# Appendix: Algebraic tail of pass-transistor charging

## Circuit and statement

In a pass multiplexer, the selected branch is one NMOS transistor between a data input and an output node of capacitance $C$. From $t=0$ on, the gate and the data input are held at $V_{DD}$. The output voltage $V(t)$ starts at $V(0)=0$. The unselected branches carry no current.

The output terminal has the lower potential, so it is the source. With a constant threshold voltage $V_T>0$, the gate overdrive is

$$u=V_{GS}-V_T=V_{DD}-V_T-V .$$

It is also the deficit of the output relative to the level $V_{DD}-V_T$. Its initial value is $u_0=V_{DD}-V_T>0$. The drain-source voltage is $V_{DS}=V_{DD}-V=u+V_T$, which exceeds the overdrive $u$ by $V_T$. The transistor is therefore saturated throughout the rise, and the square law without channel-length modulation gives

$$I=\frac{k}{2}\,u^2,\qquad u\ge 0,$$

where $k$ is the transconductance parameter, including the width-to-length ratio. This current charges the capacitor: $C\,dV/dt=I$. Since $du/dt=-dV/dt$,

$$\frac{du}{dt}=-a\,u^2,\qquad a=\frac{k}{2C}. \tag{1}$$

The result to be derived is

$$u(t)=\frac{u_0}{1+k u_0 t/(2C)} . \tag{2}$$

## First derivation: integration in time

As long as $u>0$, equation (1) may be divided by $-u^2$:

$$-\frac{1}{u^2}\frac{du}{dt}=a .$$

The left side is the time derivative of $1/u$. Integration from $0$ to $t$ gives

$$\frac{1}{u(t)}-\frac{1}{u_0}=a t .$$

The reciprocal deficit thus grows linearly. It stays finite at every finite time, whereas it would diverge if $u$ approached zero. The deficit therefore remains positive, and the division is justified at all $t\ge0$. Solving for $u$ gives

$$u(t)=\frac{1}{1/u_0+at}=\frac{u_0}{1+a u_0 t},$$

which is (2) after insertion of $a=k/(2C)$.

## Second derivation: scaling and composition of charging times

This route finds the time needed to reduce the deficit by a given factor, without an antiderivative.

**Existence of the charging time.** The right side of (1) is continuously differentiable in $u$, so each initial value has one solution. The constant $u=0$ is itself a solution, so a solution that starts positive stays positive. It also decreases, remains between $0$ and $u_0$, and therefore continues to all $t\ge0$. Let $0<r<1$. While $u\ge r u_0$, the deficit falls at a rate of at least $a r^2u_0^2$. It therefore reaches $r u_0$ after a finite time, denoted $T(u_0,r)$.

**Scaling.** Let $u(t)$ solve (1), and let $\lambda>0$. The function $w(t)=\lambda u(\lambda t)$ starts at $\lambda u_0$ and obeys

$$\frac{dw}{dt}=\lambda^2 u'(\lambda t)=-a\lambda^2u(\lambda t)^2=-a w^2 .$$

It is thus the solution for the initial deficit $\lambda u_0$, and it passes through the same fractions of its initial value in a time shorter by the factor $\lambda$. Hence $T(\lambda u_0,r)=T(u_0,r)/\lambda$, and the product

$$g(r)=a u_0 T(u_0,r)$$

does not depend on $u_0$.

**Composition.** A reduction by the factor $rs$, with $0<s<1$, can be made in two stages: first from $u_0$ to $r u_0$, then from $r u_0$ to $rs\,u_0$. Equation (1) does not contain the time explicitly, so the second stage is a fresh start from $r u_0$:

$$T(u_0,rs)=T(u_0,r)+T(r u_0,s).$$

Multiplication by $a u_0$ gives

$$g(rs)=g(r)+\frac{g(s)}{r}.$$

The stages may be taken in the other order, which gives $g(rs)=g(s)+g(r)/s$. Equating the two expressions and collecting terms,

$$g(r)\left(\frac1s-1\right)=g(s)\left(\frac1r-1\right).$$

The ratio $g(r)/(1/r-1)$ therefore has the same value $c$ for every $r$ between $0$ and $1$:

$$g(r)=c\left(\frac1r-1\right)=c\,\frac{1-r}{r}.$$

**The constant.** During the fall from $u_0$ to $r u_0$, the rate of fall lies between $a r^2u_0^2$ and $a u_0^2$. The distance is $(1-r)u_0$, so

$$1-r\le g(r)\le\frac{1-r}{r^2}.$$

Insertion of $g(r)=c(1-r)/r$ gives $r\le c\le 1/r$. As $r\to1$, both bounds tend to $1$, and $c=1$. The charging time is

$$T(u_0,r)=\frac{1}{a u_0}\left(\frac1r-1\right). \tag{3}$$

At time $t=T(u_0,r)$ the deficit is $u=r u_0$. Solving (3) for $r$ gives $r=1/(1+a u_0t)$, and hence (2).

## What each route assumes

Both routes start from (1) and share its premises:

- $k$, $V_T$ and $C$ are constant; in particular, $V_T$ does not change with the source potential.
- The gate and the data input stay at $V_{DD}$, without source resistance.
- The current follows the instantaneous voltages through the saturated square law, and no other current reaches the output.

The first route needs a positive deficit for the division, and it proves this condition along the way. The square law enters through the integral of $1/u^2$. For another positive, continuous current law $I(u)$, the same separation gives the time as the integral of $C/I(u)$ over the deficit.

The second route needs uniqueness of the solution, independence of the starting time, and the scaling of the current as $u^2$. It uses the size of the current through bounds on the rate, which fix $c$. A current law with its own voltage scale $m$, such as one proportional to $e^{u/m}$, breaks the scaling step, although separation in time still applies.

## The tail in a 1.8 V multiplexer

Define $t_0=2C/(k u_0)$. From (2),

$$\frac{2C/(kt)}{u(t)}=1+\frac{t_0}{t}.$$

For $t\gg t_0$ the deficit thus approaches $2C/(kt)$, whatever its initial value. The product of $u$ and $e^{t/\tau}$ grows without bound for every fixed $\tau>0$, so the decay is slower than any exponential.

Take $V_{DD}=$ 1.8 V and $C=$ 10 fF, with an assumed threshold of 0.45 V and an assumed $k$ of 300 µA/V². Then $u_0=$ 1.35 V and $t_0=$ 49.4 ps. Equation (3) gives the following times for successive halvings:

| Deficit reached | Deficit (mV) | Duration of this halving (ps) | Total time (ps) |
|---|---:|---:|---:|
| $u_0/2$ | 675 | 49.4 | 49.4 |
| $u_0/4$ | 338 | 98.8 | 148 |
| $u_0/8$ | 169 | 198 | 346 |
| $u_0/16$ | 84.4 | 395 | 741 |

Each halving takes twice as long as the one before, because the charging current falls by a factor of four while the remaining voltage falls by a factor of two.

## Handover to subthreshold conduction

To end the tail, the model is extended by an exponential current at small overdrive. Let $m=n k_BT/q$, with slope factor $n$, temperature $T$ and elementary charge $q$. The exponential branch is taken as independent of the drain voltage and is joined to the square law with equal current and equal slope. The logarithmic slopes $2/u$ and $1/m$ agree at $u_*=2m$, so

$$I=2k m^2\,e^{(u-2m)/m},\qquad u\le 2m .$$

By (3), the handover occurs at

$$t_*=\frac{2C}{k}\left(\frac{1}{2m}-\frac1{u_0}\right).$$

For $t\ge t_*$, separation of $C\,du/dt=-I$ gives

$$u(t)=2m-m\ln\!\left[1+\frac{2km}{C}(t-t_*)\right].$$

For $0<u<2m$ this current exceeds $ku^2/2$. With $x=u/m$, the logarithm of their ratio is $\ln4+x-2-2\ln x$; it vanishes at $x=2$, and its derivative $1-2/x$ is negative for $0<x<2$. The deficit therefore falls below the algebraic law after $t_*$. It reaches zero at the finite time $t_*+C(e^2-1)/(2km)$, and the output then rises logarithmically above $V_{DD}-V_T$ within this extended model.

At 300 K and an assumed $n=$ 1.4, the handover lies at $u_*=$ 72.4 mV and $t_*=$ 872 ps. All rows of the table precede it. At the handover, $2C/(kt)$ exceeds the deficit (2) by 5.67 percent. The deficit reaches zero a further 2.94 ns later.

Over what span of time does the deficit follow the algebraic tail $2C/(kt)$? The plot shows this limit, the square-law result (2) and the extended model for $V_{DD}=$ 1.8 V, $V_T=$ 0.45 V, $C=$ 10 fF, $k=$ 300 µA/V², $T=$ 300 K and $n=$ 1.4. The square-law curve approaches the limit well after $t_0$, and the extended model follows it up to $t_*$, then drops below both other curves.

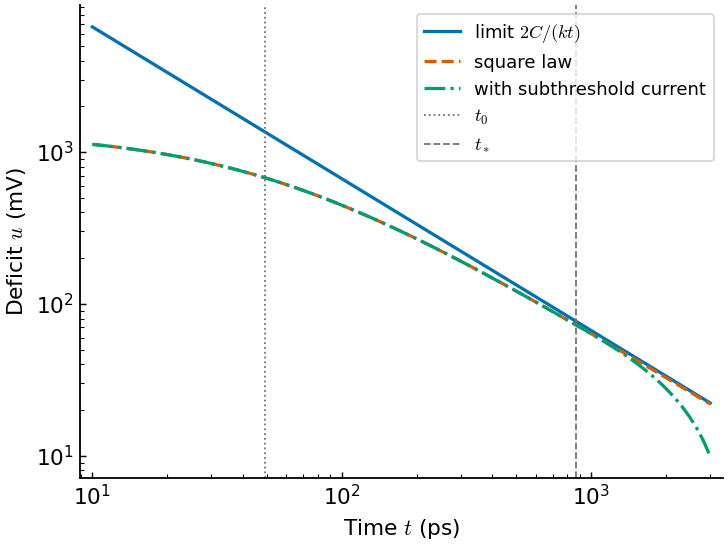

